Dear colleague,

Two cross sections of slow electrons in SiH₄, followed towards zero energy, yield two numbers: the scattering length $A$, with its sign, and the polarisability $\alpha$. The table below is made up for this exercise. It has the form in which a fixed-nuclei scattering calculation would return its results, rounded and with numerical scatter. The task is to infer $A$ and $\alpha$ from it and to carry the errors through.

## The data

The energies are $E_n=n^2E_1$, so the wave numbers are equally spaced, $k_n=nk_1$. Here $\sigma_t$ is the integrated elastic cross section and $\sigma_m$ the momentum-transfer cross section.

| $n$ | $E_n$ (meV) | $\sigma_t$ (Å²) | $\sigma_m$ (Å²) |
|---|---|---|---|
| 1 | 0.002 | 31.46 | 31.26 |
| 2 | 0.008 | 31.03 | 31.11 |
| 3 | 0.018 | 30.95 | 30.64 |
| 4 | 0.032 | 30.50 | 30.43 |
| 5 | 0.050 | 30.30 | 29.90 |

Each entry carries an independent standard error $s$ of 0.10 Å², also made up.

## The model

I use atomic units: lengths in $a_0$, $\alpha$ in $a_0^3$, and $k=\sqrt{2E}$ with $E$ in hartree. With the nuclei held in the tetrahedral geometry, symmetry removes the dipole and quadrupole moments of SiH₄. The model keeps the spherical part of the interaction and elastic scattering. Beyond some radius $R$ the potential is

$$V(r)=-\frac{\alpha}{2r^4},\qquad \alpha>0 .$$

Inside $R$ it is of short range and otherwise unspecified. I assume that $A$ is finite and nonzero and that no partial wave has a resonance at zero energy. The sign convention is $\tan\delta_0\to-kA$ as $k\to0$.

## From the tail to the phase shifts

Write the s-wave radial equation as $u''+(k^2-2V)u=0$, and define a local phase $\delta(r)$ by $u'/u=k\cot(kr+\delta)$. Substitution gives

$$\delta'=-\frac{2V}{k}\sin^2(kr+\delta).$$

Now set $\tan\delta(r)=-k\,a_k(r)$. In the tail this becomes

$$a_k'=-\frac{\alpha}{r^4}\left[\frac{\sin kr}{k}-a_k\cos kr\right]^2 .$$

At $k=0$ the bracket is $r-a_0(r)$, where $a_0(r)$ denotes the zero-energy function, and $a_0(\infty)=A$. Subtract the zero-energy equation and integrate from $R$ outwards. The short-range region contributes $a_k(R)-a_0(R)=O(k^2)$. The part of the integral without $a$ is, with $x=kr$,

$$\alpha k\int_{kR}^{\infty}\frac{x^2-\sin^2x}{x^4}\,dx=\frac{\pi}{3}\alpha k+O(k^2).$$

The part linear in $a$ is, with $a$ replaced by $A$,

$$-2\alpha A k^2\int_{kR}^{\infty}\frac{x-\sin x\cos x}{x^4}\,dx=\frac43\,\alpha A\,k^2\ln k+O(k^2),$$

because the integrand tends to $2/(3x)$ at small $x$. The part quadratic in $a$ is $O(k^2)$. So are the corrections for replacing $a$ by $A$: $a_0(r)-A$ is $O(1/r)$, while $a_k(r)-a_0(r)$ is $O(k^2r)$ up to $r\sim1/k$ and $O(k)$ beyond. Hence

$$-\frac{\tan\delta_0}{k}=A+\frac{\pi}{3}\alpha k+\frac43\alpha A k^2\ln k+O(k^2).$$

For the p wave the centrifugal barrier suppresses the short-range part to $O(k^3)$. The tail, taken to first order, gives

$$\tan\delta_1=\alpha k^2\int_0^\infty\frac{j_1^2(x)}{x^2}\,dx+O(k^3)=\frac{\pi}{15}\alpha k^2+O(k^3).$$

## From the phase shifts to one straight line

The partial-wave sums are

$$\sigma_t=\frac{4\pi}{k^2}\sum_l(2l+1)\sin^2\delta_l,\qquad
\sigma_m=\frac{4\pi}{k^2}\sum_l(l+1)\sin^2(\delta_l-\delta_{l+1}).$$

Phases with $l\ge1$ are $O(k^2)$, so the $l=0$ term of each sum suffices up to corrections of $O(k^2)$ in the cross section. In $\sigma_m$ the p wave enters through interference, which adds $\pi/15$ to $\pi/3$ and makes $2\pi/5$. Squaring gives

$$\frac{\sigma_t}{4\pi}=A^2+\frac{2\pi}{3}\alpha Ak+\frac83\alpha A^2k^2\ln k+O(k^2),$$

$$\frac{\sigma_m}{4\pi}=A^2+\frac{4\pi}{5}\alpha Ak+\frac83\alpha A^2k^2\ln k+O(k^2).$$

For negative $A$ both cross sections fall as $k$ grows from zero, and $\sigma_m$ falls faster.

Through the linear term, all ten entries lie on one line. Put $y=\sigma/(4\pi)$, with $x=2\pi k/3$ for a total and $x=4\pi k/5$ for a momentum-transfer value. Here $x$ is the fit coordinate, no longer $kr$. Then

$$y=c_0+c_1x,\qquad c_0=A^2,\qquad c_1=\alpha A .$$

## Inference

The errors are equal, so unweighted least squares applies. With $\bar x$ and $\bar y$ the means over the ten points and $S=\sum(x-\bar x)^2$,

$$c_1=\frac1S\sum(x-\bar x)\,y,\qquad c_0=\bar y-c_1\bar x .$$

The smallest wave number is $k_1=$ 3.83 × 10⁻⁴ $a_0^{-1}$. The fit returns $c_0=$ 9.008 $a_0^2$ and $c_1=$ −101 $a_0^4$. The sum of squared residuals, divided by the squared standard error of $y$, is 6.5 for eight degrees of freedom.

The least-squares fit of one straight line to all ten entries is plotted here as $y$ against $x$, with $x=2\pi k/3$ for the totals and $x=4\pi k/5$ for the momentum-transfer values. Both sets of points scatter about the same falling line, which meets the axis $x=0$ at $c_0$.

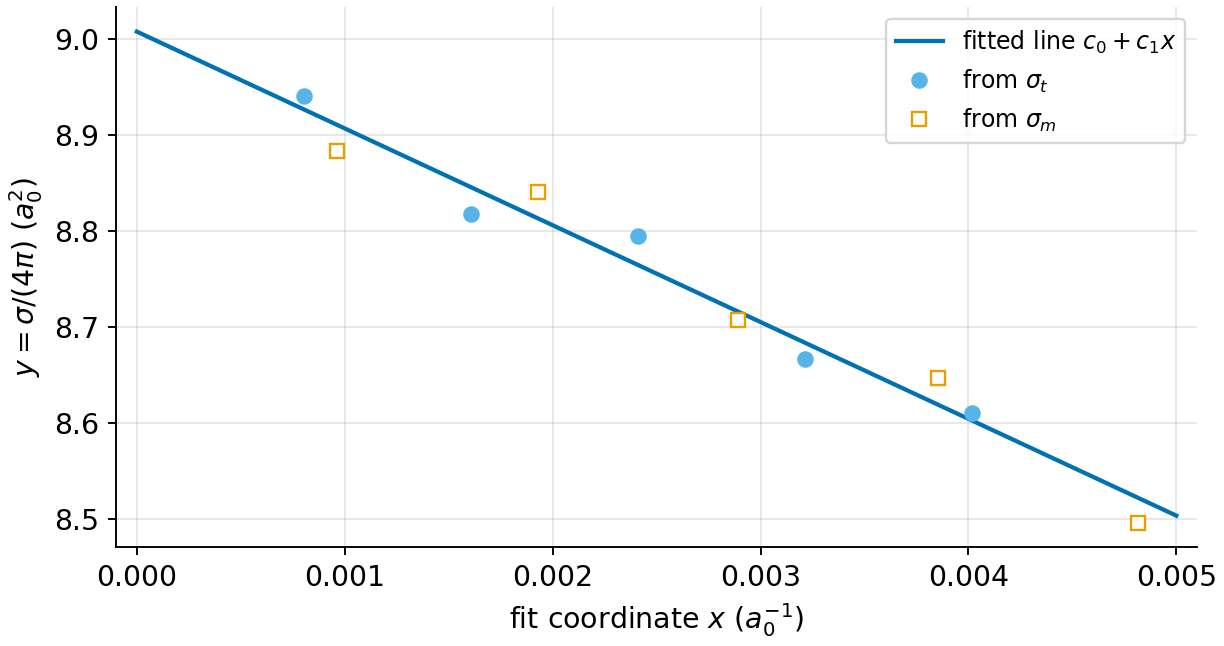

The slope lies more than five of its standard errors below zero. Since $\alpha$ is positive, $A$ is negative:

$$A=-\sqrt{c_0},\qquad \alpha=\frac{c_1}{A}.$$

This first pass gives $A=$ −3.001 $a_0$ and $\alpha=$ 33.6 $a_0^3$. The intercept alone would have left the sign of $A$ open.

## How the data errors carry through

Let $s_y=s/(4\pi)$, with $s$ converted to $a_0^2$. Both coefficients are linear in the data, hence

$$\operatorname{var}c_1=\frac{s_y^2}{S},\qquad
\operatorname{var}c_0=s_y^2\left(\frac1{10}+\frac{\bar x^2}{S}\right),\qquad
\operatorname{cov}(c_0,c_1)=-\frac{s_y^2\,\bar x}{S}.$$

Differentiating the two relations for $A$ and $\alpha$ gives

$$\delta A=\frac{\delta c_0}{2A},\qquad
\delta\alpha=\frac{\delta c_1}{A}-\frac{\alpha\,\delta c_0}{2A^2}.$$

Squaring and averaging,

$$\operatorname{var}A=\frac{\operatorname{var}c_0}{4A^2},$$

$$\operatorname{var}\alpha=\frac{\operatorname{var}c_1}{A^2}+\frac{\alpha^2\operatorname{var}c_0}{4A^4}-\frac{\alpha}{A^3}\operatorname{cov}(c_0,c_1).$$

The standard errors are 0.0034 $a_0$ for $A$ and 2.3 $a_0^3$ for $\alpha$. In relative terms these are 0.11 % and 6.9 %. The intercept fixes $A$, while $\alpha$ has to come from the small decline across the table.

## Removing the logarithmic term

The same error formulas carry a systematic displacement. Fit the line, at the same ten values of $x$, to the function $k^2\ln k$, and call the resulting coefficients $h_0$ and $h_1$. The logarithmic term has then added $\frac83\alpha A^2h_0$ to $c_0$ and $\frac83\alpha A^2h_1$ to $c_1$. To remove it, insert

$$\delta c_0=-\frac83\alpha A^2h_0,\qquad \delta c_1=-\frac83\alpha A^2h_1$$

into the formulas for $\delta A$ and $\delta\alpha$. The changes are 7.0 × 10⁻⁴ $a_0$ in $A$ and −1.6 $a_0^3$ in $\alpha$. The second is smaller than the standard error of $\alpha$, but it has a known sign and belongs in the result:

- **Scattering length:** $A=$ −3.001 $a_0$, with standard error 0.0034 $a_0$.
- **Polarisability:** $\alpha=$ 32.0 $a_0^3$, with standard error 2.3 $a_0^3$. As a polarisability volume this is 4.74 Å³.

The standard errors are those of the first pass. As a check on the linearised correction, solve the pair

$$A^2+\frac83\alpha A^2h_0=c_0,\qquad \alpha A+\frac83\alpha A^2h_1=c_1$$

directly. It gives $A=$ −3.001 $a_0$ and $\alpha=$ 32.0 $a_0^3$. Both differ from the corrected values by less than a tenth of their standard errors.

These are parameters of the model inferred from made-up data, not measured properties of SiH₄.

## What the remaining terms could do

The inference leaves out the terms in $k^2$ without a logarithm. Suppose they add the same $Ck^2$ to $y$ in both columns. Fit the line to $k^2$ as before, with coefficients $g_0$ and $g_1$. The inferred polarisability then moves by

$$\Delta\alpha=C\left(\frac{g_1}{A}-\frac{\alpha g_0}{2A^2}\right).$$

With the first-pass values in the bracket, this reaches one standard error of $\alpha$ when $|C|$ is 7300 $a_0^4$. The quoted error therefore presupposes a smaller $|C|$.

This also tells you how to choose the energies. For a fixed pattern $k_n=nk_1$ and fixed $s$, the standard error of the slope scales as $1/k_1$, whereas its displacement $Cg_1$ scales as $k_1$. Raising every energy fourfold halves the first and doubles the second.